Capacitance of a metal contact on an n-type semiconductor with a deep donor

1. Beside the symbols.
The metal lies at x = 0 and the semiconductor at x > 0. Shallow donors of density N_D are all ionized. Deep donors of density N_T are neutral when filled and carry +q when empty. Both densities are uniform, and q > 0. Mobile carriers are left out of the charge for 0 < x < W, and the material is neutral for x > W.

The upward band bending is qψ(x), with ψ = 0 in the bulk and ψ(0) = ψs = V_bi + V_R, where V_bi is the built-in potential and V_R the reverse bias. The electron quasi-Fermi level E_F is taken as flat through the depletion region. E_T is the deep level in the bulk, with any degeneracy factor absorbed in it, and Δ = E_F − E_T > 0. At steady bias a deep donor is filled where its level lies below E_F and empty where it lies above.

2. Beside "capacitance".
Poisson's equation reads ψ″ = ρ/ε, with ψ = ψ′ = 0 at x = W. Integration by parts gives

ψs = (1/ε) ∫₀^W x ρ(x) dx.

The charge per area is Q = ∫₀^W ρ dx, and the capacitance per area is C = dQ/dψs. A small charge dQ added at depth x raises ψs by x dQ/ε.

3. WRONG ATTEMPT: the next four lines contain an error.
(a) All donors are ionized up to the edge: ρ = q(N_D + N_T) for 0 < x < W.
(b) Hence ψs = q(N_D + N_T)W²/(2ε), so W = √(2εψs/[q(N_D + N_T)]).
(c) Added charge sits at W, whether or not the deep donors follow the signal.
(d) Wrong answer: C = ε/W = √(qε(N_D + N_T)/(2ψs)) at low and at high frequency.

4. The symptom.
E_T is missing from the answer. Let Δ exceed qψs. The deep level then lies below E_F even at the metal, every deep donor is neutral, and the width must be √(2εψs/(qN_D)). Line (b) still counts N_T and gives a width smaller by the factor √(N_D/(N_D + N_T)).

5. The faulty line is (a).
The local deep level is E_T + qψ(x). At x = W the bending vanishes, so the level lies Δ below E_F and the donor is filled. It empties only where qψ(x) > Δ.

6. Mended: where the level crosses.
Let qψs > Δ. Next to the edge only the shallow donors are charged, so

ψ(x) = qN_D(W − x)²/(2ε).

Setting qψ = Δ puts the crossing at x = W − L, with

L = √(2ε(E_F − E_T)/(q²N_D)).

L contains neither ψs nor N_T. At slowly changing bias the edge and the crossing therefore move by the same distance dW.

7. Mended: charge and width.
The charge density is q(N_D + N_T) for 0 < x < W − L and qN_D for W − L < x < W. Thus

Q = q[N_D W + N_T(W − L)],
ψs = (q/2ε)[N_D W² + N_T(W − L)²].

With r = N_T/N_D and W₀ = √(2εψs/(qN_D)), the second line is a quadratic in W. Its root with W > L is

W = [rL + √((1 + r)W₀² − rL²)]/(1 + r).

8. Mended: traps follow the signal.
With L fixed, dQ = q(N_D + N_T)dW and dψs = (q/ε)[N_D W + N_T(W − L)]dW. Hence

C_low = ε(N_D + N_T)/[N_D W + N_T(W − L)].

Equivalently, C_low = ε/⟨x⟩, where ⟨x⟩ = W − N_T L/(N_D + N_T) is the mean depth of the added charge.

9. Mended: traps are too slow for the signal.
The steady bias still sets W, but the deep donors keep their occupancy during the signal. Now dQ = qN_D dW, all of it at W, and dψs = qN_D W dW/ε. Hence

C_high = ε/W.

Since ⟨x⟩ < W, C_low > C_high.

10. Size of the error.
Take a model of a Ni contact on n-type 4H-SiC with N_D = 10¹⁶ cm⁻³ and V_R = 4 V. The assumed parameters are N_T = 5 × 10¹⁵ cm⁻³, Δ = 0.5 eV, V_bi = 1 V and relative permittivity 10. The results belong to this model.

The mended derivation gives L = 235 nm and W = 675 nm; the wrong width is 607 nm. The capacitances per area are:

C_high: 1.31 × 10⁻⁸ F/cm²
C_low: 1.48 × 10⁻⁸ F/cm²
Wrong answer, both limits: 1.46 × 10⁻⁸ F/cm²

The wrong answer is 11.2 % too high at high frequency and 1.68 % too low at low frequency. It also removes the dispersion: C_low exceeds C_high by 13.1 %, whereas the wrong answer makes the difference zero.

The capacitance per area is plotted against Δ for the same model, with V_R = 4 V, V_bi = 1 V, N_D = 10¹⁶ cm⁻³, N_T = 5 × 10¹⁵ cm⁻³ and relative permittivity 10 held fixed. All three curves start together at Δ = 0, where the deep donors are empty right up to the edge. As Δ grows, C_low rises and C_high falls, while the wrong answer stays flat between them because it does not contain E_T.

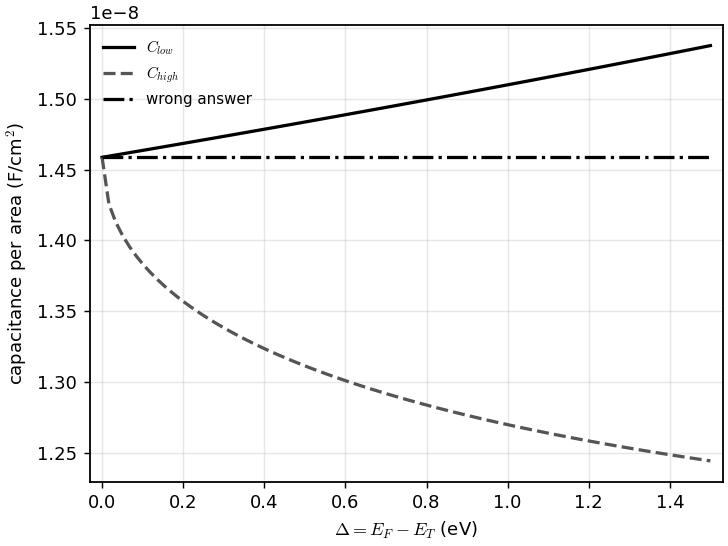

